# Surface redox screening of a polar film: comments on PbTiO₃ on SrRuO₃

## The statement and its conventions

**Comment 1: what is claimed.** A PbTiO₃ film of thickness $t$ lies on a SrRuO₃ electrode, and its upper surface is free. The film has a polarisation of magnitude $P$ at zero field and a relative permittivity $\varepsilon$. Surface defects of areal density $n$ each carry the charge $+Ze$, with $e>0$, and each has sent $Z$ electrons into the electrode. The energy per area is

$$\Omega(n)=Cn+\frac{\alpha n^2}{2}+\frac{t\,(P-Zen)^2}{2\varepsilon\varepsilon_0},\qquad n\ge 0 .$$

With $C>0$ and $\alpha\ge 0$ the equilibrium density is zero up to a critical thickness $t_c$. Above it,

$$n=\frac{ZePt/(\varepsilon\varepsilon_0)-C}{(Ze)^2t/(\varepsilon\varepsilon_0)+\alpha},\qquad t_c=\frac{C\,\varepsilon\varepsilon_0}{ZeP}.$$

Let $\Delta$ be the cost of moving one electron from the valence band at the film surface to the electrode. The defects appear at a smaller thickness than this electronic transfer if $C/Z<\Delta$.

**Comment 2: which way the polarisation points.** The $z$ axis runs from the electrode at $z=0$ to the surface at $z=t$. The polarisation points down, towards the electrode. Its bound charge is then $-P$ per area at the surface and $+P$ at the electrode. A positive surface defect reduces the first, and its electrons in the electrode reduce the second. Both faces keep a net charge of magnitude

$$q=P-Zen .$$

For the opposite polarisation all charges change sign: the defects are acceptors of charge $-Ze$ that take electrons from the electrode, and $\Delta$ becomes the cost of moving an electron from the electrode to the conduction band at the surface. The formulas keep their form.

**Comment 3: what $C$ contains.** The model defect is a surface oxygen vacancy, formed by

$$\mathrm{O_{surface}}\;\to\;\tfrac12\,\mathrm{O_2}+\mathrm{vacancy}^{Z+}+Z\,e^-_{\mathrm{electrode}} .$$

$C$ is the work of this reaction for the first defect in a film without macroscopic field, with the electrons placed at the Fermi level of the electrode. It therefore includes the oxygen chemical potential and the band alignment at the contact. The term $\alpha n^2/2$ holds the short-range repulsion between defects. The macroscopic field belongs to the third term and must not be counted again in $C$ or $\alpha$. $\Delta$ is likewise defined at zero macroscopic field.

## First derivation: minimum of the energy

**Comment 4: where the field term comes from.** The third term of $\Omega$ is itself the result of a minimisation. Let the field induce a polarisation $p$, counted upwards, against the polarisation at rest. The film and electrode together are neutral, so the field vanishes in the vacuum above a film that is wide compared with $t$. It also vanishes inside an ideal electrode. Within the film, Gauss's law gives $\varepsilon_0E=q-p$, with $E$ counted upwards.

The energy per volume is that of the field plus the elastic cost of the induced polarisation. With susceptibility $\chi=\varepsilon-1$,

$$u(p)=\frac{(q-p)^2}{2\varepsilon_0}+\frac{p^2}{2\varepsilon_0\chi}.$$

Setting $du/dp=0$ gives $p=\chi(q-p)$, hence $p=\chi q/(1+\chi)$. The second derivative is positive for $\chi>0$, so this is the minimum. Insertion gives

$$u=\frac{q^2}{2\varepsilon_0}\,\frac{1+\chi}{(1+\chi)^2}=\frac{q^2}{2\varepsilon\varepsilon_0}.$$

Multiplication by $t$ yields the field term. The charges are fixed during this step and no voltage source is connected, so no work of a source has to be added.

**Comment 5: the minimum without a derivative.** Define

$$A=\frac{(Ze)^2t}{\varepsilon\varepsilon_0}+\alpha,\qquad B=\frac{ZePt}{\varepsilon\varepsilon_0}-C .$$

Expanding the square in $\Omega$ and collecting powers of $n$ gives

$$\Omega=\frac{tP^2}{2\varepsilon\varepsilon_0}-Bn+\frac{A n^2}{2}
=\frac{tP^2}{2\varepsilon\varepsilon_0}-\frac12\,\frac{B^2}{A}+\frac A2\left(n-\frac BA\right)^2 .$$

Since $A>0$, the parabola opens upwards and its vertex is at $n=B/A$.

**Comment 6: the bound $n\ge0$ makes the threshold.** A density cannot be negative. If $B\le0$, the vertex lies at or below zero, $\Omega$ rises for every $n>0$, and the minimum is at $n=0$. If $B>0$, the vertex is allowed and $n=B/A$, which is the stated density. The border $B=0$ gives $t_c=C\varepsilon\varepsilon_0/(ZeP)$. The coefficient $\alpha$ drops out of $t_c$ because the first defect has no neighbour to repel.

**Comment 7: the competitor in the same energy.** Let $m$ electrons per area leave the valence band at the surface for the electrode. Each leaves a hole of charge $+e$. With a constant cost $\Delta$ per electron,

$$\Omega(n,m)=Cn+\frac{\alpha n^2}{2}+\Delta m+\frac{t\,(P-Zen-em)^2}{2\varepsilon\varepsilon_0}.$$

At $n=m=0$ the two slopes are

$$\frac{\partial\Omega}{\partial n}=C-\frac{ZePt}{\varepsilon\varepsilon_0},\qquad
\frac{\partial\Omega}{\partial m}=\Delta-\frac{ePt}{\varepsilon\varepsilon_0}.$$

The second changes sign at $t_e=\Delta\varepsilon\varepsilon_0/(eP)$. Division gives $t_c/t_e=C/(Z\Delta)$. Hence $t_c<t_e$ if and only if $C/Z<\Delta$. The comparison uses $C/Z$, not $C$, because one defect delivers $Z$ electrons.

## Second derivation: work of one more defect

This route uses no energy function of the film. It follows the reaction and asks when it stops.

**Comment 8: the potential from Gauss's law.** The displacement in the film is $D=\varepsilon\varepsilon_0E-P$, counted upwards. Above the surface $D=0$. The free charge at the surface is $Zen$, so the jump condition $0-D=Zen$ gives $D=-Zen$ in the film. Therefore

$$E=\frac{P-Zen}{\varepsilon\varepsilon_0}.$$

The field points from the electrode to the surface, so the electrode has the higher potential. With no free charge inside the film the field is uniform, and the potential difference is

$$V(n)=\phi_{\mathrm{electrode}}-\phi_{\mathrm{surface}}=\frac{t\,(P-Zen)}{\varepsilon\varepsilon_0}.$$

**Comment 9: the work of the reaction.** At zero macroscopic field, let the reversible work for one more defect at density $n$ be $C+\alpha n$. The field adds the electrostatic energy of the separated charges. The defect contributes $Ze\phi_{\mathrm{surface}}$ and the electrons contribute $-Ze\phi_{\mathrm{electrode}}$, together $-ZeV$. The total work is

$$W(n)=C+\alpha n-ZeV(n).$$

No factor $\tfrac12$ stands before $ZeV$. The added charge is small compared with the charge of the whole sheet, so it moves through a field that is already there. The factor $\tfrac12$ in a stored energy arises when such steps are summed while $V$ changes.

**Comment 10: where the reaction stops.** $V$ falls as $n$ grows, so $W$ rises with $n$. If $W(0)\ge0$, every further defect costs work and the surface stays free of defects. If $W(0)<0$, defects form until $W=0$. The balance then reads

$$ZeV=C+\alpha n .$$

Solve it first for the thickness that keeps a given density in balance:

$$t(n)=\frac{\varepsilon\varepsilon_0\,(C+\alpha n)}{Ze\,(P-Zen)},\qquad 0\le n<\frac{P}{Ze}.$$

The numerator does not fall with $n$ and the positive denominator shrinks, so $t(n)$ rises steadily. Its least value is $t(0)=C\varepsilon\varepsilon_0/(ZeP)=t_c$. It grows without bound as $n\to P/(Ze)$. Each $t\ge t_c$ thus belongs to one density. Clearing the denominator gives

$$n\left[(Ze)^2t+\alpha\varepsilon\varepsilon_0\right]=ZePt-C\varepsilon\varepsilon_0 ,$$

and division by $\varepsilon\varepsilon_0$ returns the stated $n$.

**Comment 11: the competitor as a second reaction.** Moving one electron from the surface valence band to the electrode takes the work $\Delta-eV$. It starts when $eV=\Delta$. The redox reaction starts when $eV=C/Z$. In a film without defects or holes, $V$ grows in proportion to $t$, so the reaction with the lower required $eV$ starts at the smaller thickness. This is again the condition $C/Z<\Delta$.

**Comment 12: a check between the routes.** Summing the work of the second route from the bare surface to equilibrium gives

$$\int_0^{B/A}W(n)\,dn=\int_0^{B/A}(An-B)\,dn=-\frac12\,\frac{B^2}{A}.$$

This is the energy gain found by completing the square. A lost factor $\tfrac12$ in either route would break the agreement.

## What each route assumes

**Comment 13: premises of both.** Both routes take the charges as uniform sheets, the film as wide and free of space charge, and the electrode as ideal. Both take $P$ and $\varepsilon$ as constants. Both leave out the configurational entropy of the defects; the sharp threshold is a result under this premise.

**Comment 14: premises of the energy route.** It needs an energy function that is quadratic in the induced polarisation and in $n$. It assumes that the system reaches the lowest value of that function over all $n\ge0$. It needs no path by which defects form.

**Comment 15: premises of the reaction route.** It needs the law $D=\varepsilon\varepsilon_0E-P$ and a reversible work that is linear in $n$. It assumes that the surface exchanges oxygen with a reservoir and electrons with the electrode, and that the reaction proceeds from the bare surface while its work is negative. It does not need the stored energy of the dielectric. The two end states agree because $W$ rises with $n$: the first point of zero work is then also the lowest point of $\Omega$.

## Gaps that the formula leaves open

**Comment 16: two lengths describe the curve.** With $t_\alpha=\alpha\varepsilon\varepsilon_0/(Ze)^2$ the density above threshold becomes

$$n=\frac{P}{Ze}\,\frac{t-t_c}{t+t_\alpha}.$$

Half of the full compensation $P/(Ze)$ is reached at $t=t_\alpha+2t_c$. At finite thickness $n$ stays below $P/(Ze)$, so the charge is never overcompensated.

**Comment 17: numbers for a model film.** The compiled lattice constants of tetragonal PbTiO₃ at 300 K are $a=$ 3.904 Å and $c=$ 4.152 Å (Wikipedia). The model film keeps them, with $c$ along $z$. All other parameters are assumed: $P=$ 0.75 C/m², $\varepsilon=$ 100, $Z=$ 2, $C=$ 2 eV, $\alpha=$ 0.5 eV nm² and $\Delta=$ 2 eV. The results below are those of the model.

| Quantity | Value |
|---|---|
| $t_c$ | 1.18 nm |
| $t_e$ | 2.36 nm |
| $t_\alpha$ | 0.691 nm |
| thickness for half compensation | 3.05 nm |
| $P/(Ze)$ | 2.34 nm⁻² |

In whole cells, defects first appear at 3 cells, while a film barred from forming defects would transfer electrons from 6 cells on. For a film of 10 cells, $t=$ 4.15 nm and $n=$ 1.44 nm⁻², or 0.219 defects per surface cell of area $a^2$. The potential difference is 1.36 V, against 3.52 V without defects. Full compensation would take 0.357 defects per surface cell. This is below one, so a supply of one site per cell does not limit the result.

**Comment 18: "preempts" concerns the onset.** The condition $C/Z<\Delta$ says which process starts first. Whether the other one starts later depends on $\alpha$. Above $t_c$ the balance gives $eV=(C+\alpha n)/Z$, which for $\alpha>0$ still rises with thickness. Its limit for large $t$ is

$$eV_\infty=\frac1Z\left(C+\frac{\alpha P}{Ze}\right).$$

The energy $\Omega(n,m)$ is convex, being a sum of convex terms. So $m=0$ remains the minimum as long as $\partial\Omega/\partial m=\Delta-eV\ge0$. Electronic transfer is thus excluded at every thickness if $eV_\infty\le\Delta$, that is, if

$$\alpha\le\frac{Ze\,(Z\Delta-C)}{P}.$$

For the model film this bound is 0.854 eV nm². The assumed $\alpha$ lies below it, and $V_\infty=$ 1.59 V.

The balance $eV=(C+\alpha n)/Z$ above $t_c$ is drawn as the potential difference against thickness, beside that of a film without defects or holes, for $P=$ 0.75 C/m², $\varepsilon=$ 100, $Z=$ 2, $C=$ 2 eV, $\alpha=$ 0.5 eV nm² and $\Delta=$ 2 eV. The curves part at $t_c$. Without defects the potential difference reaches $\Delta/e$ at $t_e$, whereas with them it rises only slowly and stays below that value.

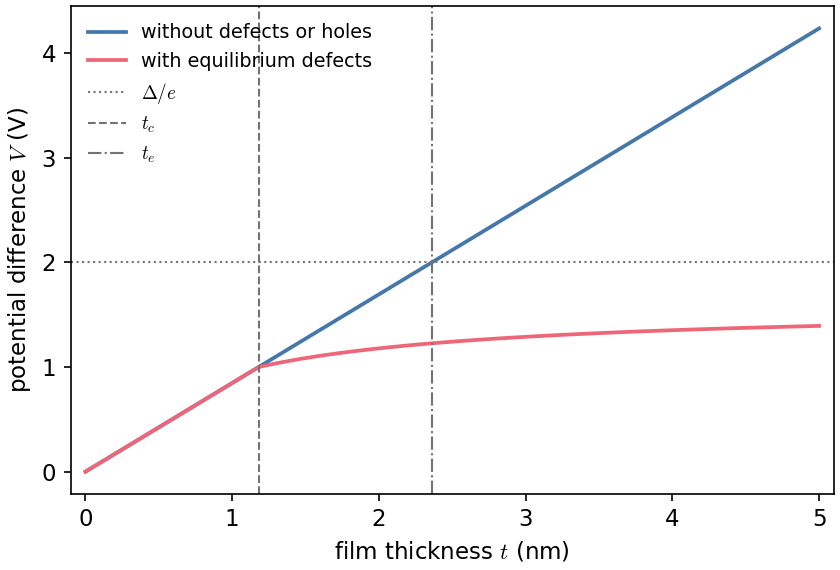

**Comment 19: a late electronic transfer.** If $\alpha$ exceeds the bound, $eV$ reaches $\Delta$ at the density $n_\Delta=(Z\Delta-C)/\alpha$. The corresponding thickness is

$$t_\Delta=\frac{\varepsilon\varepsilon_0\Delta}{e\,(P-Zen_\Delta)}.$$

A second model film with an assumed $\alpha=$ 1 eV nm² and otherwise the same parameters has $t_\Delta=$ 16.2 nm. Its redox threshold is the same $t_c$ as before. Between these thicknesses the defects act alone; beyond $t_\Delta$ holes join them.

**Comment 20: the reverse order.** Suppose $C/Z>\Delta$. Beyond $t_e$ the minimum over $m$ at $n=0$ gives $em=P-\varepsilon\varepsilon_0\Delta/(et)$ and hence $eV=\Delta$. The work of the first defect is then $C-Z\Delta>0$ at every such thickness. Under the constant cost $\Delta$, the electronic transfer therefore keeps the defects out for good. The two orders are not mirror images if $\alpha>0$: defects raise their own price, while the holes of this model do not.

**Comment 21: $P$ is not the polarisation of the bare film.** $P$ is the polarisation at zero field. The polarisation present, counted downwards, is $P-p$. With $p=(\varepsilon-1)(P-Zen)/\varepsilon$ from Comment 4,

$$P_{\mathrm{present}}=\frac{P+(\varepsilon-1)Zen}{\varepsilon}.$$

Without defects it is $P/\varepsilon$, here 0.00750 C/m². In the film of 10 cells with its equilibrium defects it is 0.463 C/m². The defects restore the polarisation that the field had suppressed. The constant $\varepsilon$ must therefore describe the response over this whole range, which is a premise of the model film and not a measured property of PbTiO₃.

**Comment 22: which permittivity belongs in $t_c$.** If the ions follow the field, $\varepsilon$ is the static permittivity for the response about $P$. If they are held in place, the electronic permittivity takes its part. The compiled mean high-frequency dielectric constant of PbTiO₃ is 6.25 (He 2017, temperature not stated). Taking this mean for the field along $c$, with $P$ and $C$ unchanged, gives $t_c=$ 0.0738 nm. This is less than one cell height, so in the clamped model even a film of one cell is above threshold.

**Comment 23: an imperfect electrode leaves $t_c$ alone.** Let the electrode store its free charge with a capacitance $K$ per area. The charge has magnitude $Zen$ and costs $\tfrac12(Zen)^2/K$. This has the form of the repulsion term and replaces $\alpha$ by $\alpha+(Ze)^2/K$. The density above threshold falls, but $t_c$ does not contain $\alpha$ and stays the same. The reason is that a film without defects has $D=0$ and draws no free charge to the electrode.

**Comment 24: oxygen pressure moves the threshold.** One vacancy releases half an O₂ molecule. For an ideal gas at fixed temperature $T$, changing the pressure from $p_1$ to $p_2$ changes $C$ by $\tfrac12k_BT\ln(p_2/p_1)$. Hence

$$\delta t_c=\frac{\varepsilon\varepsilon_0k_BT}{2ZeP}\,\ln\frac{p_2}{p_1}.$$

At 600 K and $p_2/p_1=$ 0.001, with the other model parameters kept, $C$ changes by −0.179 eV and $t_c$ by −0.105 nm. Less oxygen in the gas makes the defects cheaper, and screening begins in a thinner film.